# Implicit edge flux for Blakemore statistics and its Boltzmann limit in lightly doped germanium

## Problem

A drift-diffusion discretisation stores the electrostatic potential and the electron density at the nodes of a mesh. The continuity equation at a node balances the currents on the edges that meet there, so each edge needs a formula that turns the values at its two end nodes into one current. This problem derives such a formula for a family of carrier statistics and evaluates it on one edge in a model of n-type germanium.

**Statistics.** The electron density $n$ follows the Blakemore law

$$\nu\equiv\frac{n}{N_c}=\frac{1}{e^{-\eta}+\gamma},\qquad \eta=\frac{E_F-E_c}{k_BT}.\tag{1}$$

Here $N_c$ is the effective density of states, $E_F$ the electron quasi-Fermi level, $E_c$ the conduction band edge and $\gamma\ge0$ a constant. The choice $\gamma=0$ gives Boltzmann statistics, $n=N_ce^{\eta}$. For $\gamma>0$, admissible densities lie in the range $0<n<N_c/\gamma$.

**Conventions.** The edge has length $h$, and $x$ runs from node $i$ at $x=0$ to node $i+1$ at $x=h$. The elementary charge $q$ is positive, and $U_T=k_BT/q$ is the thermal voltage. The electron current density $J$ is a conventional current, counted positive along $+x$.

**Premises.**

1. The state is steady, with no generation or recombination on the edge, so $J$ is constant along it.
2. The temperature $T$, the mobility $\mu$, $N_c$ and $\gamma$ are constant. The band edge is $E_c=E_{c0}-q\psi$, with potential $\psi$ and constant $E_{c0}$.
3. The current density is $J=\mu n\,\mathrm{d}E_F/\mathrm{d}x$.
4. The potential is linear between the two nodes.

**Data.**

| Quantity | Value | Status |
|---|---|---|
| Temperature $T$ | 300 K | given |
| Edge length $h$ | 100 nm | given |
| Potential step $\Delta\psi=\psi_{i+1}-\psi_i$ | 40 mV | given |
| Electron density $n_i$ | 10¹⁵ cm⁻³ | given |
| Electron density $n_{i+1}$ | 2 × 10¹⁵ cm⁻³ | given |
| Ionised donor density $N_D$ | 10¹⁵ cm⁻³ | given |
| Effective density of states $N_c$ | 10¹⁹ cm⁻³ | assumed |
| Mobility $\mu$ | 4000 cm²/(V s) | assumed |
| Blakemore constant $\gamma$ in part (d) | 0.27 | assumed |
| Static dielectric constant $\varepsilon_r$ of Ge | 16.2 | compiled value (Ioffe Institute) |

The currents below rest on the assumed parameters and are results of this model.

**Tasks.**

- (a) Derive the relation between the edge current and the nodal values for general $\gamma$.
- (b) Prove that it determines one and only one current, and bracket that current.
- (c) Find the current in the Boltzmann limit $\gamma=0$ and split it into drift and diffusion.
- (d) Find how the current changes for the assumed $\gamma$ at the same nodal densities and potentials. Repeat with both densities multiplied by 10, 100 and 1000.
- (e) For $\gamma=0$, find how much one Poisson update of the potential inside the edge changes the current.

## Solution

### (a) The two-point problem

Introduce the scaled position, potential step and current

$$s=\frac{x}{h},\qquad d=\frac{\Delta\psi}{U_T},\qquad j=\frac{J}{J_\mathrm{ref}},\qquad J_\mathrm{ref}=\frac{\mu k_BTN_c}{h}.$$

A prime on a function of position means $\mathrm{d}/\mathrm{d}s$. By premise 2, $E_F=E_{c0}-q\psi+k_BT\eta$, and premise 4 then gives $E_F'=k_BT(\eta'-d)$. Premise 3 becomes

$$j=\nu\,(\eta'-d)=\frac{\eta'-d}{e^{-\eta}+\gamma}.\tag{2}$$

This is a first-order differential equation with two boundary values, $\eta_i$ and $\eta_{i+1}$. The second boundary value fixes the unknown constant $j$.

To see what $\gamma$ does, differentiate (1) to get $\mathrm{d}\nu/\mathrm{d}\eta=\nu(1-\gamma\nu)$. Equation (2) then reads

$$j=-d\,\nu+\frac{\nu'}{1-\gamma\nu}.\tag{3}$$

The first term is drift. The second is diffusion, enhanced over its Boltzmann form by the factor $1/(1-\gamma\nu)$. For $\gamma>0$ this equation is nonlinear in $\nu$, so we change to the variable

$$u=e^{\eta}=\frac{\nu}{1-\gamma\nu}.\tag{4}$$

With $\eta'=u'/u$, equation (2) becomes $j(1+\gamma u)=u'-d\,u$, or

$$u'=a\,u+j,\qquad a=d+\gamma j.\tag{5}$$

Because $j$ is constant on the edge, so is $a$. Equation (5) is therefore linear with constant coefficients, although one coefficient contains the unknown current. Multiply it by $e^{-as}$ and integrate from $s=0$ to $s=1$:

$$u_{i+1}e^{-a}-u_i=j\,\frac{1-e^{-a}}{a}.$$

Define the Bernoulli function

$$B(z)=\frac{z}{e^z-1},\qquad B(0)=1,$$

which satisfies $B(-z)=e^zB(z)=B(z)+z$. Solving for $j$ gives $j=B(a)u_{i+1}-B(-a)u_i$. Written out, this is the **implicit edge flux**

$$\boxed{\,j=B(d+\gamma j)\,e^{\eta_{i+1}}-B(-d-\gamma j)\,e^{\eta_i}\,}\tag{6}$$

The profile that belongs to a root of (6) is

$$u(s)=u_i+(u_{i+1}-u_i)\,\frac{e^{as}-1}{e^{a}-1},\tag{7}$$

where the fraction is replaced by $s$ if $a=0$. The fraction rises monotonically from 0 to 1, so $u(s)$ stays between its two positive end values and $\eta=\ln u$ is defined on the whole edge. Every root of (6) thus gives a solution of the two-point problem, and every solution gives a root.

### (b) Existence, uniqueness and a bracket

Write (6) as $G(j)=0$, with

$$G(j)=j-B(d+\gamma j)\,u_{i+1}+B(-d-\gamma j)\,u_i.$$

Primes on $B$ and $G$ denote derivatives with respect to their arguments. Two properties of $B$ control the slope of $G$. First,

$$\frac{1}{B(z)}=\int_0^1e^{zs}\,\mathrm{d}s$$

is positive and has a positive derivative, so $B'(z)<0$ for every real $z$. Second, differentiating $B(-z)=B(z)+z$ gives $B'(z)+B'(-z)=-1$. The numbers $-B'(a)$ and $-B'(-a)$ are therefore positive and add up to one, and

$$S=-B'(a)\,u_{i+1}-B'(-a)\,u_i$$

is a weighted mean of the two nodal values. Call the smaller of these $u_{\min}$ and the larger $u_{\max}$. Since $G'(j)=1+\gamma S$,

$$1\le1+\gamma u_{\min}\le G'(j)\le1+\gamma u_{\max}.\tag{8}$$

The continuous function $G$ has a slope of at least one everywhere. It rises from $-\infty$ to $+\infty$ and crosses zero once. **The root exists and is unique** for every real $d$, every pair $\eta_i,\eta_{i+1}$ and every $\gamma\ge0$.

To locate the root, evaluate the right side of (6) with the shift $\gamma j$ left out:

$$j^{(0)}=-G(0)=B(d)\,u_{i+1}-B(-d)\,u_i.$$

The mean value theorem gives $j^{(0)}=G'(\xi)\,j$ for some $\xi$ between zero and the root $j$. Hence $j$ has the sign of $j^{(0)}$, and (8) supplies the bracket

$$\frac{|j^{(0)}|}{1+\gamma u_{\max}}\le|j|\le\frac{|j^{(0)}|}{1+\gamma u_{\min}}.\tag{9}$$

The sign has a physical meaning. The quasi-Fermi step across the edge is $\Delta E_F=k_BT(\eta_{i+1}-\eta_i-d)$, and $B(d)=e^{-d}B(-d)$ turns $j^{(0)}$ into

$$j^{(0)}=B(-d)\,u_i\left(e^{\Delta E_F/k_BT}-1\right).\tag{10}$$

The current therefore has the sign of $\Delta E_F$ and vanishes if and only if the two nodes share one quasi-Fermi level. The scheme carries no current in equilibrium, whatever the edge length and the value of $\gamma$.

The root can be computed by Newton's iteration,

$$j^{(m+1)}=j^{(m)}-\frac{G(j^{(m)})}{G'(j^{(m)})},$$

with $B'(z)=B(z)[1-B(-z)]/z$ and $B'(0)=-1/2$. By the mean value theorem, each step multiplies the error by $1-G'(\xi_m)/G'(j^{(m)})$, where $\xi_m$ lies between the iterate and the root. By (8), the magnitude of this factor is at most

$$\kappa=\frac{\gamma\,(u_{\max}-u_{\min})}{1+\gamma u_{\min}}.\tag{11}$$

The iteration thus converges from any starting value when $\kappa<1$. If it starts from $j^{(0)}$, the initial relative error is at most $\gamma u_{\max}$ by (9), and the relative error after one step is at most $\kappa\gamma u_{\max}$.

### (c) The Boltzmann limit

For $\gamma=0$ we have $a=d$ and $u=\nu$. The current drops out of the right side of (6), which becomes the explicit Scharfetter–Gummel flux

$$j_0=B(d)\,\nu_{i+1}-B(-d)\,\nu_i.\tag{12}$$

Multiplying by $J_\mathrm{ref}$ restores the units:

$$J_0=\frac{q\mu U_T}{h}\left[B(d)\,n_{i+1}-B(-d)\,n_i\right].$$

The density of states has cancelled, so the Boltzmann current at given nodal densities does not depend on the assumed $N_c$. The units combine as

$$\frac{\mathrm{C}\cdot\mathrm{cm^2\,V^{-1}\,s^{-1}}\cdot\mathrm{V}\cdot\mathrm{cm^{-3}}}{\mathrm{cm}}=\frac{\mathrm{A}}{\mathrm{cm^2}}.$$

The data give the following values.

| Quantity | Value |
|---|---|
| $U_T$ | 25.85 mV |
| $d$ | 1.547 |
| $B(d)$ | 0.4183 |
| $B(-d)$ | 1.966 |
| $\nu_i$ | 1.00 × 10⁻⁴ |
| $\nu_{i+1}$ | 2.00 × 10⁻⁴ |
| $J_\mathrm{ref}$ | 1.657 × 10⁷ A/cm² |

Equation (12) yields $j_0$ = −1.129 × 10⁻⁴, and so

**$J_0$ = −1870 A/cm².**

The negative sign means that conventional current flows from node $i+1$ to node $i$. The electrons move the other way, towards the higher potential. This agrees with (10), because the quasi-Fermi step is negative: $\Delta E_F$ = −22.1 meV. At these densities the current would vanish for $\Delta\psi=U_T\ln(n_{i+1}/n_i)$ = 17.9 mV, and the given step is larger than that.

To split the current, use the field $\mathcal{E}=-\Delta\psi/h$ = −4000 V/cm and the profile (7), which for $\gamma=0$ reads

$$n(s)=n_i+(n_{i+1}-n_i)\,\frac{e^{sd}-1}{e^{d}-1}.\tag{13}$$

The two terms of (3) become

$$J_\mathrm{drift}=q\mu\,n(s)\,\mathcal{E},\qquad J_\mathrm{diff}=\frac{q\mu U_T}{h}\,(n_{i+1}-n_i)\,B(d)\,e^{sd}.$$

| $s$ | $n$ (cm⁻³) | $J_\mathrm{drift}$ (A/cm²) | $J_\mathrm{diff}$ (A/cm²) | Sum (A/cm²) |
|---|---|---|---|---|
| 0 | 1.00 × 10¹⁵ | -2563.5 | 693.1 | -1870.4 |
| 1/2 | 1.32 × 10¹⁵ | -3372.8 | 1502.4 | -1870.4 |
| 1 | 2.00 × 10¹⁵ | -5127.0 | 3256.6 | -1870.4 |

Drift and diffusion oppose each other, and drift is the larger in magnitude. Both vary along the edge while their sum stays at $J_0$, as premise 1 requires.

### (d) The same edge with Blakemore statistics

The nodal densities are held fixed, so $\gamma$ acts in two places: it changes the nodal values $u$ through (4), and it shifts the argument of the Bernoulli functions. Seven figures are printed where they are needed to resolve the difference between the two statistics.

With $\gamma$ = 0.27, equation (4) gives $u_i$ = 1.000027 × 10⁻⁴ and $u_{i+1}$ = 2.000108 × 10⁻⁴. The starting value is $J_\mathrm{ref}\,j^{(0)}$ = −1870.404 A/cm². By (9), the magnitude of the current lies between 1870.303 and 1870.354 A/cm².

The contraction bound (11) is $\kappa$ = 2.70 × 10⁻⁵, so one Newton step leaves a relative error of at most 1.46 × 10⁻⁹. That step gives

**$J_\gamma$ = −1870.341 A/cm²,**

against $J_0$ = −1870.391 A/cm². The relative change is $J_\gamma/J_0-1$ = −2.71 × 10⁻⁵.

The magnitude of the current has fallen, in line with (3): the enhanced diffusion cancels more of the drift. The starting value $j^{(0)}$, by contrast, is larger in magnitude than $j_0$. On this edge, converting the densities with (4) while omitting the shift $\gamma j$ would give a correction of the wrong sign.

To see how the correction scales, vary all the quantities in (6). Since $\delta a=\delta d+\gamma\,\delta j+j\,\delta\gamma$, collecting the terms in $\delta j$ gives

$$(1+\gamma S)\,\delta j=B(a)\,\delta u_{i+1}-B(-a)\,\delta u_i-S\,(\delta d+j\,\delta\gamma).\tag{14}$$

This relation contains the derivatives of the edge flux that enter the Jacobian of the discrete continuity equation. For example, $\partial j/\partial d=-S/(1+\gamma S)$ at fixed nodal values, which is negative.

Now set $\gamma=0$ and $\delta d=0$ in (14). At fixed density, (4) gives $\delta u=\nu^2\,\delta\gamma$. Therefore

$$j=j_0+\gamma j_1+O(\gamma^2),\qquad j_1=B(d)\,\nu_{i+1}^2-B(-d)\,\nu_i^2-S_0\,j_0,\tag{15}$$

where $S_0=-B'(d)\,\nu_{i+1}-B'(-d)\,\nu_i$. The data give $S_0$ = 1.26 × 10⁻⁴ and $j_1$ = 1.13 × 10⁻⁸, so the first-order relative change is $\gamma j_1/j_0$ = −2.71 × 10⁻⁵.

The coefficient $j_1$ is quadratic in the densities and $j_0$ is linear. Multiplying both densities by a common factor at fixed $d$ therefore multiplies the first-order relative change by that factor. The table compares this estimate with the root of (6).

| $n_i$ (cm⁻³) | $J_0$ (A/cm²) | $J_\gamma/J_0-1$ from (6) (%) | $\gamma j_1/j_0$ from (15) (%) |
|---|---|---|---|
| 1.00 × 10¹⁵ | −1870 | −0.00271 | −0.00271 |
| 1.00 × 10¹⁶ | −1.870 × 10⁴ | −0.0271 | −0.0271 |
| 1.00 × 10¹⁷ | −1.870 × 10⁵ | −0.272 | −0.271 |
| 1.00 × 10¹⁸ | −1.870 × 10⁶ | −2.84 | −2.71 |

In every row the estimate differs from the computed change by less than a tenth of that change. The two statistics give currents within one percent of each other in the first three rows and more than one percent apart in the last.

The plot below shows the reduction $1-J_\gamma/J_0$ against the common factor that multiplies both nodal densities, at fixed $\Delta\psi$ = 40 mV, $\gamma$ = 0.27 and $n_{i+1}/n_i=2$. The first-order estimate (15) is a straight line of unit slope on the logarithmic axes and reaches one percent at $n_i$ = 3.7 × 10¹⁷ cm⁻³. The result from the root of (6) follows this line at low density and rises above it at the highest densities, where $\gamma\nu$ is no longer small.

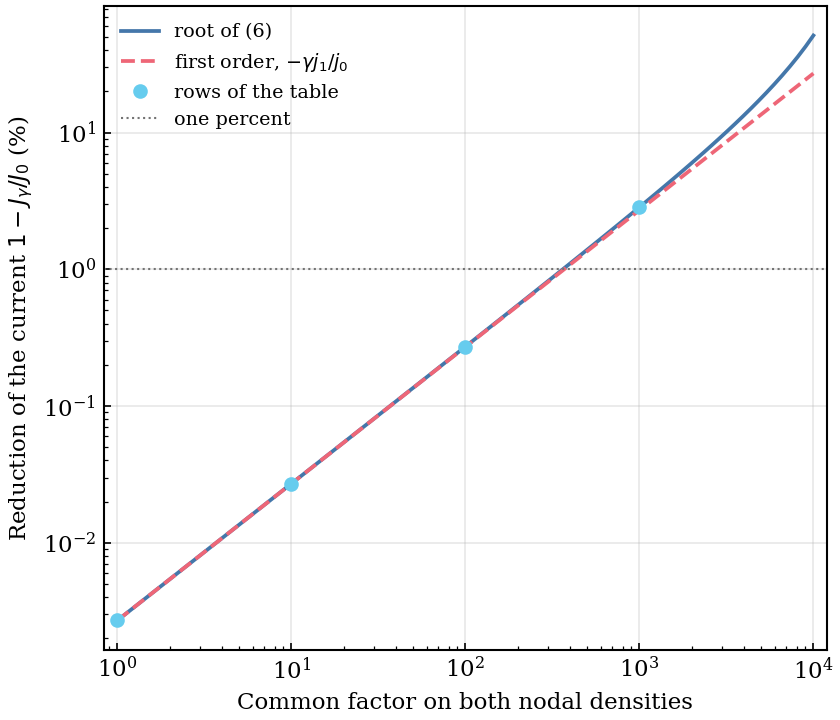

### (e) One Poisson update inside the edge

Premise 4 sets the curvature of the potential to zero, whereas the profile (13) carries space charge. Take the charge of the model to consist of electrons and ionised donors, with no holes. Poisson's equation is then

$$\varepsilon_r\varepsilon_0\,\frac{\mathrm{d}^2\psi}{\mathrm{d}x^2}=q\,(n-N_D).$$

Keep the nodal potentials fixed and write $(\psi-\psi_i)/U_T=sd+w(s)$, with $w(0)=w(1)=0$. Insert the profile (13) for $n$. Because $N_D=n_i$ in the data,

$$w''=\lambda\,\frac{e^{sd}-1}{e^{d}-1},\qquad\lambda=\frac{q\,(n_{i+1}-N_D)\,h^2}{\varepsilon_r\varepsilon_0U_T}.$$

The numerator and the denominator of $\lambda$ both have the unit C/cm, and the data give $\lambda$ = 0.432. Integrating twice and applying the end conditions gives

$$w(s)=\frac{\lambda}{e^{d}-1}\left[\frac{e^{sd}-1-s\,(e^{d}-1)}{d^2}+\frac{s(1-s)}{2}\right].\tag{16}$$

At the midpoint, the potential departs from the straight line by $U_T\,w(1/2)$ = −0.482 mV.

A bound on $w$ follows from $0\le w''\le\lambda$. The function $w$ is convex and vanishes at both ends, so $w\le0$. The function $w+\lambda s(1-s)/2$ is concave and vanishes at both ends, so it is non-negative. Since $s(1-s)\le1/4$, we obtain $-\lambda/8\le w\le0$.

In the updated potential, the Boltzmann current obeys $j=\nu'-(d+w')\,\nu$. Multiply by $e^{-sd-w}$ and integrate over the edge at constant $j$, with the nodal densities unchanged:

$$j_w=\frac{\nu_{i+1}e^{-d}-\nu_i}{\int_0^1e^{-sd-w(s)}\,\mathrm{d}s}.$$

For $w=0$ the integral equals $1/B(-d)$, and (12) is recovered. The numerator does not contain $w$, so

$$\frac{j_w}{j_0}=\frac{1}{B(-d)\int_0^1e^{-sd-w(s)}\,\mathrm{d}s},\qquad e^{-\lambda/8}\le\frac{j_w}{j_0}\le1.\tag{17}$$

The update can thus reduce the magnitude of the current by at most 5.26 %. Numerical integration of (17) with (16) gives a reduction of 1.13 %, to

**$J_w=J_\mathrm{ref}\,j_w$ = −1849 A/cm².**

This is the effect of one update, with the charge frozen at the profile (13). On the lightly doped edge of the problem it is more than a hundred times the change found in part (d). Under the stated premises and assumed parameters, the straight-line potential therefore affects the current on this edge more than the choice of $\gamma=0$ in place of the Blakemore value does.